# Electron–hole overlap in a wide polar well: the Airy law

In a well with a strong internal field, the electron and the hole are pressed against opposite walls. Their envelope functions then meet through their tails. This page derives a closed formula for the overlap, proves that it holds in the limit of a wide well, and evaluates it for a GaN well between AlN barriers.

## Premises and conventions

1. The well occupies $0<z<L$, with $z$ along the growth axis. Its walls are infinitely high, so envelope functions vanish there.
2. The electric field inside the well is uniform, has magnitude $F$ and points towards $+z$. The elementary charge is $e>0$. The electron is therefore pushed to $z=0$ and the hole to $z=L$.
3. Each carrier has one parabolic band, with masses $m_e$ and $m_h$ along $z$. The Coulomb attraction between the two carriers is left out.
4. Both carriers are in their lowest subband. The envelope functions are real, positive inside the well and normalised to one.

The quantity sought is

$$S=\int_0^L\psi_e(z)\,\psi_h(z)\,dz .$$

If the Bloch part of the interband matrix element does not depend on $z$, the squared matrix element for light emission carries the factor $S^2$.

Three lengths organise the problem:

$$l_i^3=\frac{\hbar^2}{2m_i eF}\quad(i=e,h),\qquad c^3=l_e^3+l_h^3 .$$

The number $-a_1$ is the zero of the Airy function $\mathrm{Ai}$ nearest to the origin, with $a_1=$ 2.3381. We also use the distance

$$D=L-a_1(l_e+l_h).$$

## Result

For $L\to\infty$ at fixed $l_e$ and $l_h$, the ratio of $S$ to

$$S_A=\frac{\sqrt{l_e l_h}}{c\,\mathrm{Ai}'(-a_1)^2}\;\mathrm{Ai}\!\left(\frac{D}{c}\right)$$

tends to one. The leading exponent of the decay contains the masses through the reduced mass alone. The next term of the exponent, and the prefactor, depend on $l_e$ and $l_h$ separately.

## Step 1: the two envelope functions

We start with a carrier that feels the field and its own wall. The far wall is restored in Step 5.

The electron has potential energy $eFz$, so

$$-\frac{\hbar^2}{2m_e}\psi_e''+eFz\,\psi_e=E_e\psi_e,\qquad \psi_e(0)=0 .$$

Set $z=l_e\xi$ and $E_e=eFl_e\,\varepsilon$. Division by $eFl_e$ gives

$$\frac{d^2\psi_e}{d\xi^2}=(\xi-\varepsilon)\psi_e ,$$

because $\hbar^2/(2m_el_e^2)=eFl_e$ by the definition of $l_e$. This is the Airy equation $y''=xy$ with $x=\xi-\varepsilon$. Its solution that decays for $\xi\to\infty$ is $\mathrm{Ai}(\xi-\varepsilon)$. The wall demands $\mathrm{Ai}(-\varepsilon)=0$, and the lowest level has $\varepsilon=a_1$.

For the normalisation, differentiate $x\,\mathrm{Ai}^2-\mathrm{Ai}'^2$:

$$\frac{d}{dx}\left(x\,\mathrm{Ai}^2-\mathrm{Ai}'^2\right)=\mathrm{Ai}^2+2x\,\mathrm{Ai}\,\mathrm{Ai}'-2\,\mathrm{Ai}'\,\mathrm{Ai}''=\mathrm{Ai}^2 ,$$

where $\mathrm{Ai}''=x\,\mathrm{Ai}$ was used. Integration from $-a_1$ to infinity leaves the lower limit, where $\mathrm{Ai}=0$:

$$\int_{-a_1}^{\infty}\mathrm{Ai}(x)^2dx=\mathrm{Ai}'(-a_1)^2 .$$

Hence, for $z>0$,

$$\psi_e(z)=\frac{\mathrm{Ai}(z/l_e-a_1)}{\sqrt{l_e}\,\mathrm{Ai}'(-a_1)} .$$

The derivative $\mathrm{Ai}'(-a_1)$ is positive, since $\mathrm{Ai}$ rises from its zero to positive values on the right.

The hole has potential energy $eF(L-z)$, measured from its minimum at $z=L$. The same steps in the variable $L-z$ give, for $z<L$,

$$\psi_h(z)=\frac{\mathrm{Ai}\big((L-z)/l_h-a_1\big)}{\sqrt{l_h}\,\mathrm{Ai}'(-a_1)} .$$

## Step 2: the transform of an Airy function

For $p>0$ define

$$W(p)=\int_{-\infty}^{\infty}e^{px}\,\mathrm{Ai}(x)\,dx .$$

The factor $e^{px}$ damps the oscillating side, and $\mathrm{Ai}$ falls faster than any exponential on the other side, so the integral converges absolutely. Differentiate with respect to $p$, replace $x\,\mathrm{Ai}$ by $\mathrm{Ai}''$, and integrate by parts twice:

$$W'(p)=\int_{-\infty}^{\infty}e^{px}\,\mathrm{Ai}''(x)\,dx=p^2W(p).$$

The boundary terms vanish for the reasons just given. The solution is $W(p)=W(0^+)\,e^{p^3/3}$. Since $\int_{-\infty}^{\infty}\mathrm{Ai}(x)dx=1$ converges, Abel's theorem for integrals gives $W(0^+)=1$. Rescaling $x=z/l$ with $l>0$ yields

$$\int_{-\infty}^{\infty}e^{pz}\,\mathrm{Ai}(z/l)\,dz=l\,e^{p^3l^3/3}.$$

The cube of the length stands in the exponent. This is why cubes of lengths will add.

## Step 3: the convolution of two Airy functions

Consider

$$G(D)=\int_{-\infty}^{\infty}\mathrm{Ai}\!\left(\frac{u}{l_e}\right)\mathrm{Ai}\!\left(\frac{D-u}{l_h}\right)du .$$

At each end of the $u$ axis one factor decays faster than any exponential while the other stays bounded, so the integral converges absolutely. Multiply by $e^{pD}=e^{pu}e^{p(D-u)}$ and integrate over $D$. For $p>0$ the double integral converges absolutely, so the order may be exchanged and the transform factorises:

$$\int_{-\infty}^{\infty}e^{pD}G(D)\,dD=l_el_h\,e^{p^3(l_e^3+l_h^3)/3}=l_el_h\,e^{p^3c^3/3}.$$

By Step 2, the function $(l_el_h/c)\,\mathrm{Ai}(D/c)$ has the same transform. Two continuous functions whose two-sided Laplace transforms converge absolutely and agree for all $p>0$ are equal. Therefore

$$G(D)=\frac{l_el_h}{c}\,\mathrm{Ai}\!\left(\frac Dc\right).$$

To apply this to the carriers, put $u=z-a_1l_e$. Then

$$\frac{z}{l_e}-a_1=\frac{u}{l_e},\qquad \frac{L-z}{l_h}-a_1=\frac{L-a_1(l_e+l_h)-u}{l_h}=\frac{D-u}{l_h}.$$

With both Airy expressions continued over the whole line, the overlap integral is $G(D)$ divided by the normalisation $\sqrt{l_el_h}\,\mathrm{Ai}'(-a_1)^2$. The quotient is $S_A$.

## Step 4: removing the regions outside the well

The functions of Step 1 overlap on $0<z<L$, whereas $S_A$ integrates over the whole line. Call their overlap on the well $S_1$. Then $S_1=S_A-T_--T_+$, where $T_-$ comes from $z<0$ and $T_+$ from $z>L$.

Let $M$ be the largest value of $|\mathrm{Ai}|$ on the real line. Beyond $z=L$ the continued hole factor is at most $M$ in magnitude, so

$$|T_+|\le\frac{M\,l_e}{\sqrt{l_el_h}\,\mathrm{Ai}'(-a_1)^2}\int_{x_e}^{\infty}\mathrm{Ai}(t)\,dt,\qquad x_e=\frac{L}{l_e}-a_1 .$$

For $t\ge x_e>0$ we have $\mathrm{Ai}(t)=\mathrm{Ai}''(t)/t\le\mathrm{Ai}''(t)/x_e$, and so the integral is at most $-\mathrm{Ai}'(x_e)/x_e$. The bound for $T_-$ follows by exchanging the labels $e$ and $h$.

Now use the asymptotic form for large positive $x$,

$$\mathrm{Ai}(x)\simeq\frac{1}{2\sqrt\pi\,x^{1/4}}\exp\!\left(-\tfrac23x^{3/2}\right).$$

Up to powers of $L$, the ratio $|T_+|/S_A$ is bounded by

$$\exp\!\left\{-\tfrac23\left[x_e^{3/2}-\left(\frac Dc\right)^{3/2}\right]\right\}.$$

The bracket has the leading term $L^{3/2}\left(l_e^{-3/2}-c^{-3/2}\right)$, which is positive because $c>l_e$. The remaining terms grow at most as $L^{1/2}$. The ratio therefore tends to zero. Since $c>l_h$ as well, the same holds for $T_-$.

The reason can be seen in the integrand. To leading order, the product of the two tails has the exponent $-\Phi(z)$ with

$$\Phi(z)=\tfrac23\left[\left(\frac{z}{l_e}\right)^{3/2}+\left(\frac{L-z}{l_h}\right)^{3/2}\right].$$

This function is convex. Setting $\Phi'=0$ gives $z/l_e^3=(L-z)/l_h^3$, hence

$$z_*=L\,\frac{l_e^3}{c^3}=L\,\frac{m_h}{m_e+m_h},\qquad \Phi(z_*)=\tfrac23\left(\frac Lc\right)^{3/2}.$$

The minimum lies inside the well, on the side of the heavier carrier. At the walls $\Phi$ is larger, so the outside regions lose exponentially.

## Step 5: restoring the far wall

With both walls present, the electron function is proportional to

$$\mathrm{Ai}(\xi-\varepsilon)-r\,\mathrm{Bi}(\xi-\varepsilon),\qquad r=\frac{\mathrm{Ai}(X-\varepsilon)}{\mathrm{Bi}(X-\varepsilon)},\qquad X=\frac{L}{l_e}.$$

This vanishes at $\xi=X$. The near wall fixes the level through $\mathrm{Ai}(-\varepsilon)=r\,\mathrm{Bi}(-\varepsilon)$.

For large $X$ the asymptotic forms of $\mathrm{Ai}$ and $\mathrm{Bi}$ give $r\simeq\tfrac12\exp[-\tfrac43(X-\varepsilon)^{3/2}]$. Three changes follow.

- **Level.** Linearising the condition at the near wall shows that $\varepsilon-a_1$ is of order $r$.
- **Normalisation.** The missing tail and the admixture of $\mathrm{Bi}$ change the norm by order $r$ times a power of $X$.
- **Shape.** For large enough $X$, $|\mathrm{Bi}|$ takes its largest value in the well at the far wall. The added term is then at most $r\,\mathrm{Bi}(X-\varepsilon)=\mathrm{Ai}(X-\varepsilon)$ in magnitude.

The largest change has the exponent $-\tfrac23(L/l_e)^{3/2}$ to leading order. By the comparison in Step 4 it is exponentially smaller than $S_A$. The hole function obeys the same bounds with $l_h$ in place of $l_e$. Hence the ratio of the two-wall overlap $S$ to $S_A$ tends to one, as stated.

## Step 6: what sets the decay

From the definitions,

$$c^3=\frac{\hbar^2}{2eF}\left(\frac1{m_e}+\frac1{m_h}\right)=\frac{\hbar^2}{2\mu eF},\qquad \frac1\mu=\frac1{m_e}+\frac1{m_h}.$$

For $D\gg c$ the asymptotic form of $\mathrm{Ai}$ turns the law into

$$S_A\simeq\frac{\sqrt{l_el_h}}{2\sqrt\pi\,\mathrm{Ai}'(-a_1)^2\,c^{3/4}D^{1/4}}\exp\!\left(-\frac{2\sqrt{2\mu eF}}{3\hbar}\,D^{3/2}\right).$$

Expand $D^{3/2}$ for large $L$:

$$-\frac23\left(\frac Dc\right)^{3/2}=-\frac23\left(\frac Lc\right)^{3/2}+\frac{a_1(l_e+l_h)}{c^{3/2}}L^{1/2}+O(L^{-1/2}).$$

The first term depends on the masses through $\mu$. The second contains $l_e+l_h$, which is not a function of $\mu$ alone, and it grows with $L$. Two wells with equal $\mu$, $F$ and $L$ but different individual masses thus share the leading exponent and can still differ in overlap.

The distance $D$ also has a meaning in energy. The band edges rise by $eFL$ across the well. The electron level lies $a_1eFl_e$ above the conduction-band edge at $z=0$, and the hole level lies $a_1eFl_h$ below the valence-band edge at $z=L$. With $E_g$ the band gap in the well, the transition energy is

$$E=E_g-eFL+a_1eF(l_e+l_h)=E_g-\Delta,\qquad \Delta=eFD .$$

The logarithmic slope of the law is

$$-\frac{d\ln S_A}{dL}=-\frac{\mathrm{Ai}'(D/c)}{c\,\mathrm{Ai}(D/c)}\simeq\frac{D^{1/2}}{c^{3/2}}=\frac{\sqrt{2\mu\Delta}}{\hbar},$$

where the middle relation holds for $D\gg c$. It is the decay constant of a particle of mass $\mu$ under a barrier of height $\Delta$. A wider well at fixed field lowers the transition energy and the overlap together.

## Illustration: a GaN well in AlN barriers

Take a well of width $L=$ 5 nm grown along the $c$ axis. The AlN barriers are taken as field-free, and free charge in the well is left out. The two interfaces carry fixed polarisation charges of opposite sign, with an assumed density of 3 × 10¹³ elementary charges per cm². The positive sheet lies at $z=0$. Gauss's law gives

$$F=\frac{e\,n_s}{\varepsilon_0\varepsilon_r},$$

where $n_s$ is that number density. The static dielectric constant of GaN parallel to $c$ is $\varepsilon_r=$ 10.4 (300 K, compiled value, Ioffe Institute). The assumed masses are $m_e=$ 0.2 $m_0$ and $m_h=$ 1.0 $m_0$, with $m_0$ the free-electron mass. The results below belong to this model.

| Quantity | Value |
|---|---|
| Field $F$ | 0.522 V/nm |
| Electron length $l_e$ | 0.715 nm |
| Hole length $l_h$ | 0.418 nm |
| Combined length $c$ | 0.759 nm |
| Distance $D$ | 2.35 nm |
| Argument $D/c$ | 3.10 |
| Energy $\Delta$ below the gap | 1.23 eV |

The overlap can now be computed at three levels. The first is the closed law. The second integrates the one-wall functions of Step 1 over the well. The third uses the functions of Step 5, which vanish at both walls, with their levels found numerically.

| Overlap | Amplitude | Square |
|---|---|---|
| Airy law $S_A$ | 0.00808 | 6.53 × 10⁻⁵ |
| One-wall functions $S_1$ | 0.00814 | 6.62 × 10⁻⁵ |
| Two-wall functions $S$ | 0.00804 | 6.47 × 10⁻⁵ |

Cutting the integral at the walls raises the amplitude by 0.68 % of the law's value, because the continued product contributes negatively outside the well. The far walls then lower it. The two-wall amplitude differs from the law by 0.50 %.

The separate masses matter here through $D$. The exponent $\tfrac23(D/c)^{3/2}$ is 3.63, whereas $\tfrac23(L/c)^{3/2}$, which knows the reduced mass alone, is 11.3. The shift $a_1(l_e+l_h)$ must therefore be kept.

Step 6 separates this shift from the leading exponent, and the figure shows its effect by plotting $S_A$ against the well width, together with the same formula with $D$ replaced by $L$. The field is fixed at 0.522 V/nm and the masses at $m_e=$ 0.2 $m_0$ and $m_h=$ 1.0 $m_0$. Both curves steepen as the well widens, but without the shift the overlap comes out too small by orders of magnitude over the whole range.

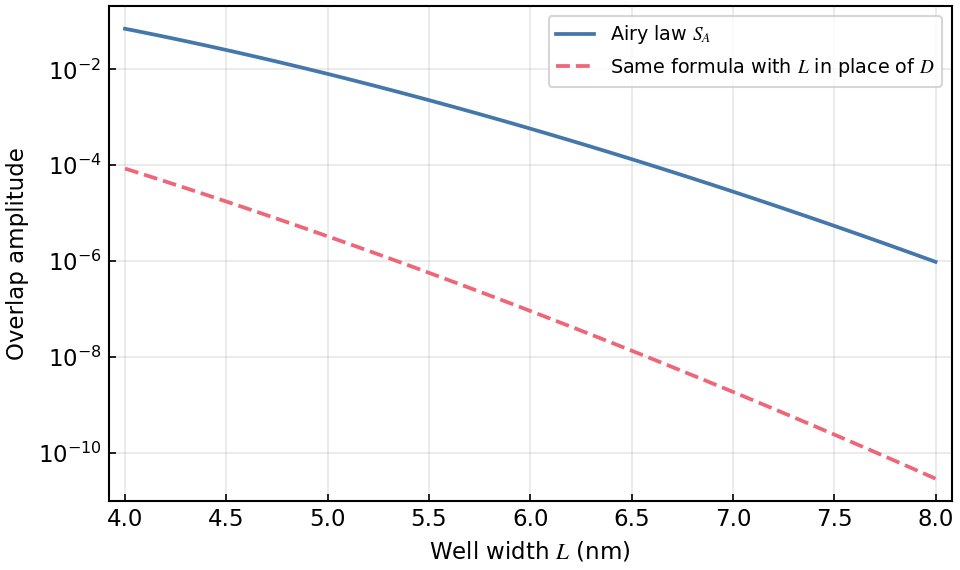

If the well is widened by 1 nm at the same field, the law lowers $S_A^2$ by a factor of 193. In this model, the squared matrix element for emission falls by that factor, while the transition energy falls by 0.522 eV.